# Contrast and log-slope loss under uniform flare

Uniform flare takes a fraction of the light out of the image and returns it to the wafer as a flat background. The resulting loss of contrast and log-slope is set by three quantities: the scattered fraction, the mean intensity over the exposure field, and the local intensity of the feature.

## The flare model

Lengths are given at wafer scale, and intensities are normalised so that a completely clear mask gives 1. Let $I(x)$ be the image without flare and $d$ its average over the whole exposure field. Of the light that reaches the wafer, a fraction $F$, with $0<F<1$, is taken to be spread evenly over the field, while the rest forms the unchanged image:

$$I_F(x)=(1-F)\,I(x)+F\,d. \tag{1}$$

The field average of $I_F$ is again $d$, so energy is conserved.

If the features of a binary mask are imaged as geometric copies, $I$ is 1 in the openings and 0 elsewhere, and $d$ equals the clear-area density. For a fine grating the pupil blocks part of the diffracted light, and $d$ has to be calculated from the image.

The resist is modelled as a positive threshold resist. A line remains wherever the product of dose $D$ and intensity $I_F$ lies below a fixed value.

## Contrast and log-slope

Define the contrast and the mid-level intensity by

$$C=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}},\qquad I_m=\frac{I_{\max}+I_{\min}}{2}.$$

Equation (1) leaves the extrema where they are. It multiplies their difference by $1-F$ and turns their sum into $2[(1-F)I_m+Fd]$, so

$$\frac{C_F}{C}=\frac{(1-F)\,I_m}{(1-F)\,I_m+F\,d}. \tag{2}$$

For a symmetric line of width $w$ centred at $x=0$, the image log-slope is $G=\partial\ln I/\partial x$ at the edge $x=w/2$. The normalised image log-slope (NILS) is $N=wG$. Log-slopes with and without flare are compared at the same printed width, with the dose readjusted to hold that width.

Let $I_e=I(w/2)$ be the flare-free edge intensity. Flare multiplies the slope by $1-F$ and changes the edge intensity to $(1-F)I_e+Fd$, so

$$\frac{G_F}{G}=\frac{N_F}{N}=\frac{(1-F)\,I_e}{(1-F)\,I_e+F\,d}. \tag{3}$$

At the printed edge $D\,I_F(w/2)$ equals the resist threshold. Differentiating the logarithm of this condition gives

$$\frac{\partial w}{\partial\ln D}=-\frac{2}{G_F}=-\frac{2w}{N_F}. \tag{4}$$

Flare therefore increases the sensitivity of the width to dose by the inverse of the factor in Eq. (3).

## A rule for predicting the response

Equations (2) and (3) have the same form. Write $I_r$ for the relevant intensity, $I_m$ for contrast and $I_e$ for log-slope. The fractional loss, defined as one minus the factor, is

$$L=\frac{F\,d}{(1-F)\,I_r+F\,d}=\frac{L_0}{1+L_0-F},\qquad L_0=F\,\frac{d}{I_r}. \tag{5}$$

The loss rises with $F$ and with $d$, and falls as $I_r$ rises. To first order in $F$ it equals $L_0$: **the flare fraction times the ratio of field brightness to local brightness**.

The denominator $1+L_0-F$ fixes the sign of the error in this rule. The estimate $L_0$ is too high when $d>I_r$, too low when $d<I_r$, and equal to $L$ when $d=I_r$.

## The reference case

An immersion scanner with wavelength $\lambda$ = 193 nm and flare $F$ = 1 % prints 1:1 lines and spaces. Assume a numerical aperture NA = 1.35 and a pitch $p$ = 90 nm, so that the target width is 45 nm. Assume also a thin mask, an aberration-free lens at best focus, and two mutually incoherent point poles polarised along the lines. All numerical results below belong to this model.

The mask transmits amplitude 1 in the spaces and $-\tau$ in the lines, with $\tau=0$ for a binary mask. With a line centred at $x=0$, its zeroth and first Fourier coefficients are

$$a_0=\frac{1-\tau}{2},\qquad a_1=-\frac{1+\tau}{\pi}.$$

The poles are placed at $n\sin\theta=\mp\lambda/(2p)$, where $n$ is the index of the immersion fluid and $\theta$ the ray angle in it. Order $j$ from the first pole then travels at $n\sin\theta=(j-\tfrac12)\lambda/p$. Orders 0 and 1 have $|n\sin\theta|$ = 1.07 and pass the pupil. The next orders, at 3.22, exceed the NA and are blocked.

The second pole gives the same intensity pattern by mirror symmetry, so the image is

$$I(x)=\left|a_0+a_1e^{2\pi i x/p}\right|^2=I_m-A\cos\frac{2\pi x}{p}, \tag{6}$$

$$I_m=\frac{(1-\tau)^2}{4}+\frac{(1+\tau)^2}{\pi^2},\qquad A=\frac{1-\tau^2}{\pi}. \tag{7}$$

It follows that

$$C=\frac{A}{I_m},\qquad I_e=I_m-A\cos\frac{\pi w}{p},\qquad N=\frac{2\pi w}{p}\,\frac{A}{I_e}\sin\frac{\pi w}{p}. \tag{8}$$

At $w=p/2$ these give $I_e=I_m$ and $N=\pi C$. Contrast and log-slope then lose the same fraction.

The reference mask is binary, with $I_m$ = 0.351 and $A$ = 0.318, and the grating fills the field. The cosine averages to zero, so $d=I_m$. This is below the clear-area density of 1/2, and the difference is the light in the blocked orders.

With $d=I_m$, Eq. (5) gives $L=F$. The contrast falls from 0.9060 to 0.8970, and the NILS from 2.846 to 2.818. By Eq. (4) the line narrows at a rate of 0.319 nm per percent of added dose.

How do the loss and the printed width respond when one condition is changed at a time?

## Change 1: the flare doubles

**Reasoning.** The ratio $d/I_r$ stays at 1, so the loss should double. At the edge, the light removed, $FI_m$, equals the light returned, $Fd$. The width should therefore stay put.

**Calculation.** For $d=I_m$, Eqs. (1) and (6) combine to

$$I_F(x)=I_m-(1-F)\,A\cos\frac{2\pi x}{p}.$$

At $F$ = 2 % the loss is 2 %, the contrast is 0.8879 and the NILS is 2.789. The intensity at $x=p/4$ equals $I_m$ for every $F$, so the same dose prints the same width. In this field an unchanged line width is thus compatible with an increased flare.

## Change 2: the surroundings become open or opaque

Return to the reference flare. Let the grating occupy an assumed share $g$ = 10 % of the field, and let the rest be imaged geometrically with clear-area density $\rho$. Taking the two regions to contribute in proportion to their areas gives

$$d=g\,I_m+(1-g)\,\rho.$$

Open surroundings ($\rho=1$) give $d$ = 0.935, and opaque surroundings ($\rho=0$) give $d$ = 0.0351.

**Reasoning.** The grating's own image is unchanged, so the loss should scale with $d$. Open surroundings multiply $d$ by 2.66, which predicts a loss of 2.66 %. Opaque surroundings multiply it by 0.100, which predicts 0.100 %.

The intensity at the target edge now changes by $F(d-I_m)$. Dividing by the flare-free slope $2\pi A/p$ and counting both edges gives the width change at the reference dose:

$$\Delta w\approx-\frac{p\,F\,(d-I_m)}{\pi A}.$$

The line should narrow by 0.525 nm in open surroundings and widen by 0.285 nm in opaque ones.

**Calculation.** Equation (5) gives a loss of 2.62 % in open surroundings, below the estimate because $d>I_m$. In opaque surroundings it gives 0.101 %, above the estimate because $d<I_m$.

At the reference dose the edge lies where $I_F=I_m$, that is, where

$$(1-F)\left(I_m-A\cos\frac{\pi w}{p}\right)+Fd=I_m.$$

Solving for $\Delta w=w-p/2$ gives

$$\Delta w=-\frac{p}{\pi}\arcsin\frac{F\,(d-I_m)}{(1-F)\,A}, \tag{9}$$

provided the argument lies between $-1$ and 1. The line narrows by 0.531 nm in open surroundings and widens by 0.287 nm in opaque ones. The same grating on these two masks prints with widths 0.818 nm apart at equal dose.

Lowering the dose by 1.63 % restores the target width in open surroundings. The log-slope loss of 2.62 % remains, since Eq. (3) already refers to the restored width.

## Change 3: a higher dose prints a narrower line

Return to the filled field and raise the dose until the line is 35 nm wide.

**Reasoning.** Dose multiplies image and background alike, so the contrast loss cannot change. The edge, however, moves toward the dark centre of the line, where the same background is a larger share of the intensity. The log-slope loss should therefore rise.

Each edge moves inward by 5.0 nm. Extrapolating with the slope $2\pi A/p$ gives $I_e\approx$ 0.240, and the rule predicts a loss of 1.46 %.

**Calculation.** Equation (8) gives $I_e$ = 0.242. The dose must rise by the factor $I_m/[(1-F)I_e+Fd]$ = 1.44. At this width the NILS is 3.014 without flare and 2.971 with flare.

The log-slope loss is 1.44 %, while the contrast loss stays at 1 %. For any line with $I_e<I_m$, the contrast loss understates the log-slope loss.

## Change 4: an attenuated phase-shift mask

Start from the open surroundings of Change 2, at the target width. Replace the opaque lines by phase-reversing lines with an assumed intensity transmission $\tau^2$ = 6 %.

**Reasoning.** The phase-reversed light weakens the zeroth order and strengthens the first. At $\tau=0$, Eq. (7) has the slope $\partial I_m/\partial\tau=-\tfrac12+2/\pi^2$, which is negative, so a small transmission darkens the grating. For the assumed transmission $I_m$ falls to 0.300.

The open surroundings supply most of the background and are unchanged. Holding $d$ fixed, the loss should grow by the inverse ratio of the mid-levels, 1.17, to 3.07 %.

**Calculation.** The new field average is $d$ = 0.930, and Eq. (5) gives a loss of 3.04 %. The flare-free NILS rises from 2.846 to 3.138, because $I_m$ falls by a larger fraction than $A$.

With flare the NILS is 3.042, against 2.772 for the binary mask in the same surroundings. The phase-shift mask loses the larger fraction to flare and still delivers the higher log-slope.

## Change 5: stage vibration blurs the image

Start again from the binary mask in open surroundings. During exposure, let the image position fluctuate across the lines with a Gaussian distribution of assumed standard deviation $\sigma$ = 8 nm. Averaging Eq. (6) over this distribution leaves $I_m$ and $d$ unchanged and multiplies $A$ by

$$M=\exp\left(-\frac{2\pi^2\sigma^2}{p^2}\right),$$

which equals 0.856 here.

**Reasoning.** Equation (5) does not contain $A$, and $I_e=I_m$ still holds at the target width. The fractional loss to flare should therefore be unchanged. The same background now acts on a shallower edge, so the narrowing at the reference dose should grow by $1/M$, to 0.620 nm.

**Calculation.** The blurred image has a NILS of 2.435 without flare and 2.372 with flare. The loss is again 2.62 %, so at the target width, where $I_e=I_m$, blur and flare act on the NILS as independent factors. Equation (9), with $MA$ in place of $A$, gives a narrowing of 0.620 nm.

## The responses compared

Each loss is measured against the flare-free image of the same case, at the same printed width.

| Case | Predicted log-slope loss (%) | Calculated log-slope loss (%) | Contrast loss (%) | NILS with flare |
|---|---|---|---|---|
| Reference, filled field | 1 | 1 | 1 | 2.818 |
| Flare doubled, filled field | 2 | 2 | 2 | 2.789 |
| Open surroundings | 2.66 | 2.62 | 2.62 | 2.772 |
| Opaque surroundings | 0.100 | 0.101 | 0.101 | 2.844 |
| Narrower line, filled field | 1.46 | 1.44 | 1 | 2.971 |
| Phase-shift mask, open surroundings | 3.07 | 3.04 | 3.04 | 3.042 |
| Vibration, open surroundings | 2.62 | 2.62 | 2.62 | 2.372 |

## From a loss limit to a flare limit

Because the loss rises monotonically with $F$, a limit $L_*$ on the log-slope loss sets an upper limit on the flare. Solving Eq. (5) for $F$ gives

$$F_{\max}=\frac{L_*\,I_e}{L_*\,I_e+(1-L_*)\,d}. \tag{10}$$

Take $L_*$ = 2 % at the target width. The filled field tolerates a flare of 2 %. In open surroundings the limit drops to 0.761 % for the binary mask and to 0.653 % for the phase-shift mask. The model scanner, with 1 % flare, meets the limit in the filled field and exceeds it with both masks in open surroundings.

The flare fraction $F$ is varied in the plot, which shows the log-slope loss of Eq. (5) at the target width of 45 nm, for the filled field and for a grating that occupies $g$ = 10 % of the field in open or opaque surroundings. The loss grows almost in proportion to $F$, with initial slope $d/I_e$, and each curve that crosses the horizontal line $L_*$ = 2 % does so at its own $F_{\max}$. The two masks in open surroundings reach the limit first, while the binary mask in opaque surroundings stays far below it over the whole range shown.

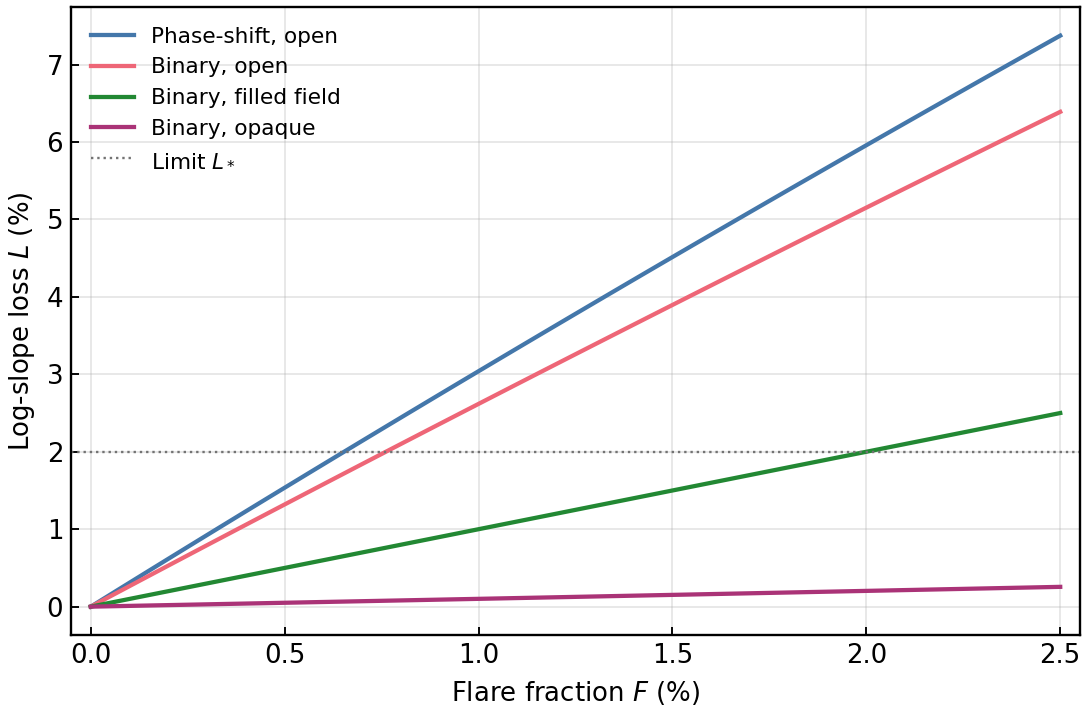

